# The missing-mode effect

An electronic band in which several vibrational modes are displaced can carry a regular ripple whose period is the frequency of none of them. This is the missing-mode effect, and the period $\omega_M$ is the missing-mode frequency. We pass from the vibronic lines to a time-dependent overlap, locate the first recurrence of that overlap, and turn the recurrence time into a spacing. At each **Predict**, write down an answer before reading on.

## Premises and conventions

1. **Surfaces.** Two Born–Oppenheimer electronic states have harmonic surfaces with the same normal modes and the same angular frequencies $\omega_k$. The dimensionless coordinate $q_k$ is the mass-weighted normal coordinate times $\sqrt{\omega_k/\hbar}$, and $[q_k,p_k]=i$. The upper minimum is displaced by $\Delta_k$:
$$H_g=\sum_k\frac{\hbar\omega_k}{2}\left(p_k^2+q_k^2\right),\qquad H_e=\hbar\omega_{00}+\sum_k\frac{\hbar\omega_k}{2}\left[p_k^2+(q_k-\Delta_k)^2\right].$$
The Huang–Rhys factor is $S_k=\Delta_k^2/2$. Sums over $k$ run over the modes with $\Delta_k\neq0$.
2. **Transition.** Absorption is first order in the light, starts from the vibrational ground state $|0\rangle$ of $H_g$, and has a transition dipole independent of the coordinates (Condon approximation). The line shape $I(x)$ is the absorption cross-section divided by the light frequency $\omega$, normalised to unit area. Its argument is $x=\omega-\omega_{00}$.
3. **Damping.** Broadening is represented by a factor $e^{-\Gamma^2t^2}$ in the time domain, where $\Gamma$ has the units of an angular frequency.
4. **Small phase mismatch.** Near $t=0$ and near the first recurrence, the exponent of the overlap is expanded to second order in the amounts by which the phases $\omega_kt$ miss multiples of $2\pi$.
5. **One recurrence.** In computing the ripple we keep the peak of the overlap at $t=0$ and the first recurrence on either side of it, and drop the rest.

Steps 1 to 3 use premises 1 to 3. Premise 4 enters in Step 4, and premise 5 in Step 5.

## Step 1. The weights of the lines

The Hamiltonians are sums over modes, so the vibrational states are products and we can treat one mode at a time. The lowering operator on the lower surface is $a=(q+ip)/\sqrt2$. On the upper surface it is $b=(q-\Delta+ip)/\sqrt2=a-\Delta/\sqrt2$.

> **Predict.** What does $b$ do to the initial state $|0\rangle$? What distribution over the upper levels follows?

Since $a|0\rangle=0$, we have $b|0\rangle=-(\Delta/\sqrt2)|0\rangle$: the initial state is an eigenstate of $b$. Let $c_m$ be its amplitude on level $m$ of the upper surface. Projecting the eigenvalue equation on that level gives

$$\sqrt{m+1}\,c_{m+1}=-\frac{\Delta}{\sqrt2}\,c_m,\qquad\text{so}\qquad c_m=\frac{(-\Delta/\sqrt2)^m}{\sqrt{m!}}\,c_0 .$$

Normalisation requires $|c_0|^2e^{S}=1$, so the Franck–Condon factors $|c_m|^2$ form a Poisson distribution. With several modes, the level with quantum numbers $\mathbf m=(m_1,m_2,\dots)$ has the weight and position

$$P_{\mathbf m}=\prod_k e^{-S_k}\frac{S_k^{m_k}}{m_k!},\qquad x_{\mathbf m}=\sum_k m_k\omega_k. \tag{1}$$

By the golden rule and premise 2, the undamped line shape is $\sum_{\mathbf m}P_{\mathbf m}\,\delta(x-x_{\mathbf m})$.

## Step 2. The spectrum as a time integral

Write each delta function as $\delta(y)=\frac1{2\pi}\int e^{iyt}\,dt$ and insert the damping factor of premise 3:

$$I(x)=\frac1{2\pi}\int_{-\infty}^{\infty}e^{ixt}\,C(t)\,dt,\qquad C(t)=e^{-\Gamma^2t^2}\sum_{\mathbf m}P_{\mathbf m}e^{-ix_{\mathbf m}t}. \tag{2}$$

The sum equals $\langle0|e^{-i(H_e-E_e)t/\hbar}|0\rangle$, where $E_e$ is the lowest eigenvalue of $H_e$. Thus $C(t)$ is the damped overlap of the initial wave packet with the same packet after it has moved for a time $t$ on the upper surface.

For $\Gamma>0$, integrating (2) term by term turns every line into a Gaussian of standard deviation $\sqrt2\,\Gamma$:

$$I(x)=\frac{1}{2\sqrt\pi\,\Gamma}\sum_{\mathbf m}P_{\mathbf m}\exp\left[-\frac{(x-x_{\mathbf m})^2}{4\Gamma^2}\right]. \tag{3}$$

> **Predict.** Carry out the sum in (2) instead of the integral. Do the contributions of different modes to $C(t)$ add or multiply?

They multiply, because the weights are products and the positions are sums. Each mode supplies an exponential series,

$$\sum_{m=0}^\infty e^{-S}\frac{\left(Se^{-i\omega_k t}\right)^m}{m!}=\exp\left[-S\left(1-e^{-i\omega_k t}\right)\right],$$

with $S=S_k$, and therefore

$$C(t)=\exp\left[-\sum_kS_k\left(1-e^{-i\omega_kt}\right)-\Gamma^2t^2\right]. \tag{4}$$

The real part of the exponent gives the modulus:

$$|C(t)|=e^{-F(t)},\qquad F(t)=\sum_k\frac{\Delta_k^2}{2}\left(1-\cos\omega_kt\right)+\Gamma^2t^2. \tag{5}$$

## Step 3. What a recurrence is

Every term of $F$ is non-negative. The term of mode $k$ vanishes whenever that mode completes a whole number of periods, and the damping term grows steadily. Hence $|C(0)|=1$ and $|C(t)|\le e^{-\Gamma^2t^2}$. This bound falls with time, which is how damping can suppress the late returns that premise 5 drops.

> **Predict.** Two modes have somewhat different periods. When the faster one has just completed its first period, is the undamped overlap at a maximum?

It is not. At that instant the term of the faster mode is stationary, while the term of the slower mode, which is on its way back, is still falling. The overlap is still rising, and its maximum is a compromise between the two returns.

We define the **first recurrence** as the first local maximum of $|C|$ at $t>0$, and we consider parameters for which one exists. Near it, let $n_k$ be the integer nearest to $\omega_kt/2\pi$. This is the **number of returns** of mode $k$. The **phase mismatch** is

$$\theta_k(t)=\omega_kt-2\pi n_k .$$

Because $\sin\omega_kt=\sin\theta_k$, the condition $F'(t)=0$, multiplied by 2, reads

$$\sum_k\Delta_k^2\,\omega_k\sin\theta_k+4\Gamma^2t=0. \tag{6}$$

As long as every $\omega_kt$ lies between $0$ and $\pi$, the left side is positive. At a recurrence, therefore, at least one mode has $n_k\ge1$.

## Step 4. Locating the maximum

Hold the $n_k$ fixed and apply premise 4 by writing $1-\cos\theta_k\approx\theta_k^2/2$. By Taylor's theorem this changes $F$ by at most $\sum_kS_k\theta_k^4/24$. The result is

$$F_2(t)=\sum_k\frac{\Delta_k^2}{4}\left(\omega_kt-2\pi n_k\right)^2+\Gamma^2t^2 .$$

> **Predict.** This is a sum of parabolas in $t$. Where is the parabola of the damping term centred, and which way does it pull the minimum?

The parabola of mode $k$ is centred at $2\pi n_k/\omega_k$. That of the damping is centred at $t=0$, so it pulls the minimum to earlier times. To find the minimum, collect powers of $t$:

$$F_2(t)=\frac{\sigma^2}{2}t^2-\pi t\sum_kn_k\Delta_k^2\omega_k+\pi^2\sum_kn_k^2\Delta_k^2,$$

$$\sigma^2=\frac12\left(\sum_k\Delta_k^2\omega_k^2+4\Gamma^2\right). \tag{7}$$

Since $F_2''=\sigma^2>0$, the single stationary point is a minimum of $F_2$ and thus a maximum of $e^{-F_2}$. Setting $F_2'=0$ gives

$$t_M=2\pi\,\frac{\sum_kn_k\Delta_k^2\omega_k}{\sum_k\Delta_k^2\omega_k^2+4\Gamma^2}. \tag{8}$$

The chosen integers are consistent if $|\theta_k(t_M)|<\pi$ for every mode. Completing the square gives

$$F_2(t)=D+\frac{\sigma^2}{2}(t-t_M)^2,\qquad D=\pi^2\sum_kn_k^2\Delta_k^2-\frac{\sigma^2t_M^2}{2}. \tag{9}$$

To this order the recurrence is a Gaussian of height $e^{-D}$ and standard deviation $1/\sigma$, centred at $t_M$.

## Step 5. From a time to a spacing

> **Predict.** A function of time consists of a peak at $t=0$ and two smaller peaks of the same width at $\pm t_M$. What does its Fourier transform look like?

The transform needs the phase of $C$ as well as its modulus. In (4), expand

$$1-e^{-i\theta_k}\approx i\theta_k+\frac{\theta_k^2}{2}.$$

The remainder in the exponent is at most $\sum_kS_k|\theta_k|^3/6$, and premise 4 takes it to be small across each peak. Define

$$\lambda=\sum_kS_k\omega_k,\qquad N=\sum_kS_kn_k,$$

so that $\sum_kS_k\theta_k=\lambda t-2\pi N$. Near $t=0$ all the return numbers are zero, and near $t_M$ we use (9). The two pieces are

$$C_0(t)=e^{-i\lambda t}\,e^{-\sigma^2t^2/2},\qquad C_1(t)=e^{-D}\,e^{-i\lambda t+2\pi iN}\,e^{-\sigma^2(t-t_M)^2/2}.$$

Their transforms follow from the Gaussian integral

$$\frac1{2\pi}\int_{-\infty}^\infty e^{iyt}\,e^{-\sigma^2(t-t_0)^2/2}\,dt=\frac{e^{-y^2/2\sigma^2}}{\sqrt{2\pi}\,\sigma}\,e^{iyt_0},$$

taken with $y=x-\lambda$. The central peak, with $t_0=0$, gives a smooth envelope:

$$G(x)=\frac{1}{\sqrt{2\pi}\,\sigma}\exp\left[-\frac{(x-\lambda)^2}{2\sigma^2}\right].$$

The recurrence, with $t_0=t_M$, gives the same envelope times $e^{-D}e^{i[(x-\lambda)t_M+2\pi N]}$. Equation (4) shows that $C(-t)=C(t)^*$, so the recurrence at $-t_M$ gives the complex conjugate of this. By premise 5 we add these three contributions:

$$I(x)\approx G(x)\left\{1+2e^{-D}\cos\left[(x-\lambda)t_M+2\pi N\right]\right\}. \tag{10}$$

The band is an envelope multiplied by a ripple. The ripple repeats when $x$ increases by $2\pi/t_M$, so by (8) the spacing of the progression is

$$\boxed{\;\omega_M=\frac{2\pi}{t_M}=\frac{\sum_k\Delta_k^2\omega_k^2+4\Gamma^2}{\sum_kn_k\Delta_k^2\omega_k}\;} \tag{11}$$

under premises 1 to 5.

> **Predict.** Are the maxima of $I$ itself located at the crests of the cosine?

At a crest, the slope of (10) is $(1+2e^{-D})\,G'(x)$, which is non-zero unless $x=\lambda$. The intensity there is still rising towards the band centre. Thus $\omega_M$ is the period of the modulating factor, and the gaps between maxima of $I$ need not equal it.

## Step 6. Why the mode is missing

> **Predict.** Let every mode return once, $n_k=1$. Can you write (11) as an average of the mode frequencies plus a damping term? What are the weights?

Split the numerator of (11) and write $\Delta_k^2\omega_k^2=(\Delta_k^2\omega_k)\,\omega_k$:

$$\omega_M=\sum_kW_k\,\omega_k+\frac{4\Gamma^2}{\sum_k\Delta_k^2\omega_k},\qquad W_k=\frac{\Delta_k^2\omega_k}{\sum_j\Delta_j^2\omega_j}. \tag{12}$$

The weights are positive and add up to 1. If the frequencies are not all equal, the first term lies strictly between the lowest and the highest of them. The second term raises $\omega_M$ in proportion to $\Gamma^2$, although damping moves none of the lines in (3).

For two modes with $\omega_1<\omega_2$, subtracting each frequency from (12) gives

$$\omega_M-\omega_1=\frac{\Delta_2^2\omega_2(\omega_2-\omega_1)+4\Gamma^2}{\Delta_1^2\omega_1+\Delta_2^2\omega_2},\qquad \omega_2-\omega_M=\frac{\Delta_1^2\omega_1(\omega_2-\omega_1)-4\Gamma^2}{\Delta_1^2\omega_1+\Delta_2^2\omega_2}.$$

Both differences are positive when $4\Gamma^2<\Delta_1^2\omega_1(\omega_2-\omega_1)$. Throughout that range the spacing matches neither mode.

The depth of the ripple follows from (9). For two modes with $n_1=n_2=1$, putting both terms over the denominator $\sigma^2$ gives

$$D=\frac{2\pi^2}{\sigma^2}\left[S_1S_2(\omega_2-\omega_1)^2+2\Gamma^2(S_1+S_2)\right].$$

Both the frequency difference and the damping make $D$ positive. The damping that suppresses late recurrences therefore also weakens the ripple.

> **Predict.** Does a resonance Raman spectrum of the same system have a line at the shift $\omega_M$?

A Raman transition from $|0\rangle$ ends on a vibrational level of $H_g$. By energy conservation its shift is $\sum_km_k\omega_k$, which contains neither $\Delta_k$ nor $\Gamma$. The spacing (11) varies continuously with these parameters. There is no Raman line at $\omega_M$ unless it happens to coincide with one of those sums.

## Step 7. The recurrence without the expansion

Let $t_*$ be the first recurrence of the unexpanded function (5), and define $\omega_*=2\pi/t_*$.

> **Predict.** In (6), write $\sin\theta_k=s_k\theta_k$ with $s_k=\sin\theta_k/\theta_k$. How does (11) change?

Equation (6) becomes $\sum_ks_k\Delta_k^2\omega_k(\omega_kt_*-2\pi n_k)+4\Gamma^2t_*=0$. Collecting the terms in $t_*$ gives

$$\omega_*=\frac{\sum_ks_k\Delta_k^2\omega_k^2+4\Gamma^2}{\sum_ks_kn_k\Delta_k^2\omega_k}. \tag{13}$$

This is (11) with each $\Delta_k^2$ replaced by $s_k\Delta_k^2$. It is an implicit equation, because the $s_k$ are evaluated at $t_*$. The factor $s_k$ falls from 1 at $\theta_k=0$ to 0 at $|\theta_k|=\pi$, so a mode that is far out of step counts for less than (11) assumes. Equation (13) reduces to (11) as the mismatches tend to zero. It also does so when $\Gamma=0$ and all the $s_k$ are equal, since they then cancel.

## Numerical illustration: two modes and variable damping

We quote each angular frequency, including $\Gamma$ and $x$, as a wavenumber by dividing it by $2\pi c$. Equations (11) to (13) keep their form, because both sides scale alike.

Take a model with modes at 400 and 600 cm⁻¹ and assumed Huang–Rhys factors $S_1$ = 1.5 and $S_2$ = 1.0, so that $\Delta_1^2=3$ and $\Delta_2^2=2$. We compare zero damping with assumed dampings of 50, 100 and 150 cm⁻¹.

> **Predict.** Find the weights $W_1$ and $W_2$. What is $\omega_M$ without damping?

Here $\Delta_1^2\omega_1=\Delta_2^2\omega_2$, so both weights are $1/2$. For $\Gamma=0$, equation (12) gives the mean $\bar\omega=(\omega_1+\omega_2)/2$, which is 500 cm⁻¹.

To confirm the return numbers, note that $(\omega_2-\omega_1)/2=\bar\omega/5$. The sum of two sines then gives, at zero damping,

$$F'(t)=2S_1\omega_1\sin(\bar\omega t)\cos(\bar\omega t/5).$$

The first zero at positive time, $\bar\omega t=\pi$, is a minimum of the overlap. The next, $\bar\omega t=2\pi$, is the first recurrence. By then the modes have completed $4/5$ and $6/5$ of a period, so $n_1=n_2=1$ and the mismatches are $\mp2\pi/5$. The two $s_k$ are equal, and $\omega_*=\omega_M$.

The modes also return together at $T=2\pi/(\omega_2-\omega_1)$, after two and three periods respectively, where $|C(T)|=e^{-\Gamma^2T^2}$. The table lists $\omega_M$ from (11), $\omega_*$ from a numerical solution of (6), and the overlaps from (5).

| $\Gamma$ (cm⁻¹) | $\omega_M$ (cm⁻¹) | $\omega_*$ (cm⁻¹) | $\lvert C(t_*)\rvert$ | $\lvert C(T)\rvert$ |
|---|---|---|---|---|
| 0 | 500.0 | 500.0 | 0.178 | 1 |
| 50 | 504.2 | 512.4 | 0.121 | 0.0848 |
| 100 | 516.7 | 543.2 | 0.0418 | 5.17 × 10⁻⁵ |
| 150 | 537.5 | 590.6 | 0.00897 | 2.27 × 10⁻¹⁰ |

Both frequencies rise with damping and remain between the two modes. In the damped rows $\omega_M$ lies below $\omega_*$, by 1.6, 4.9 and 9.0 percent. Equation (13) explains the sign. An earlier recurrence puts the slow mode further out of step and the fast mode closer to it: at a damping of 100 cm⁻¹, $s_1$ = 0.602 and $s_2$ = 0.930. This shifts weight to the fast mode, and factors below 1 also enlarge the damping term.

> **Predict.** In which rows may the common return at $T$ be dropped, as premise 5 requires?

Without damping it is higher than the first recurrence, and at 50 cm⁻¹ it is still more than half as high. In the last two rows it is less than a hundredth as high, so these are the rows in which we drop it.

Take the damping of 100 cm⁻¹. The time $t_M$ is 64.6 fs, between the mode periods of 55.6 and 83.4 fs. For a comparison that uses neither premise 4 nor premise 5, we sum the lines in (3) and solve $I'(x)=0$. The first three maxima lie at 14, 495 and 991 cm⁻¹, with gaps of 480 and 497 cm⁻¹.

Both gaps are within a tenth of the predicted spacing of 517 cm⁻¹, and each is closer to it than to either mode frequency. The second maximum falls between 400 and 600 cm⁻¹, an interval in which the model has neither a vibronic level nor a Raman line.

The plot below shows the line sum (3) for $S_1$ = 1.5 and $S_2$ = 1.0 at two dampings, with the mode frequencies marked. At $\Gamma$ = 50 cm⁻¹ the lines at $\omega_1$ and $\omega_2$ are still resolved. At 100 cm⁻¹ they merge into the single maximum at 495 cm⁻¹, and the first peaks look like a progression in one mode that the system does not have.

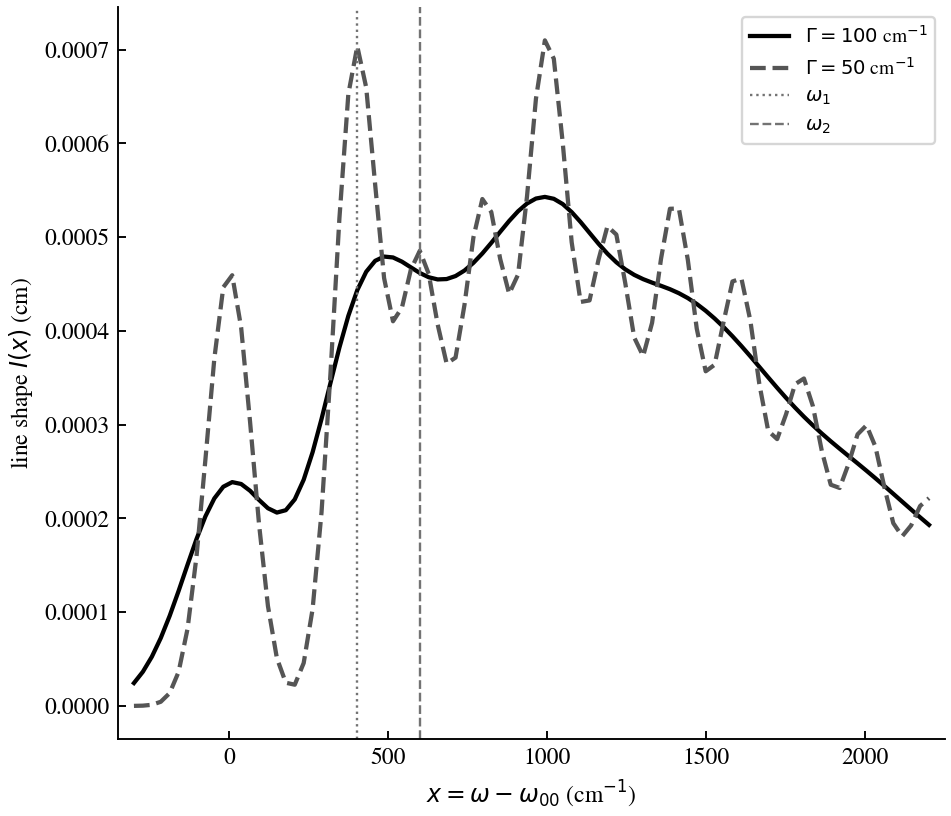

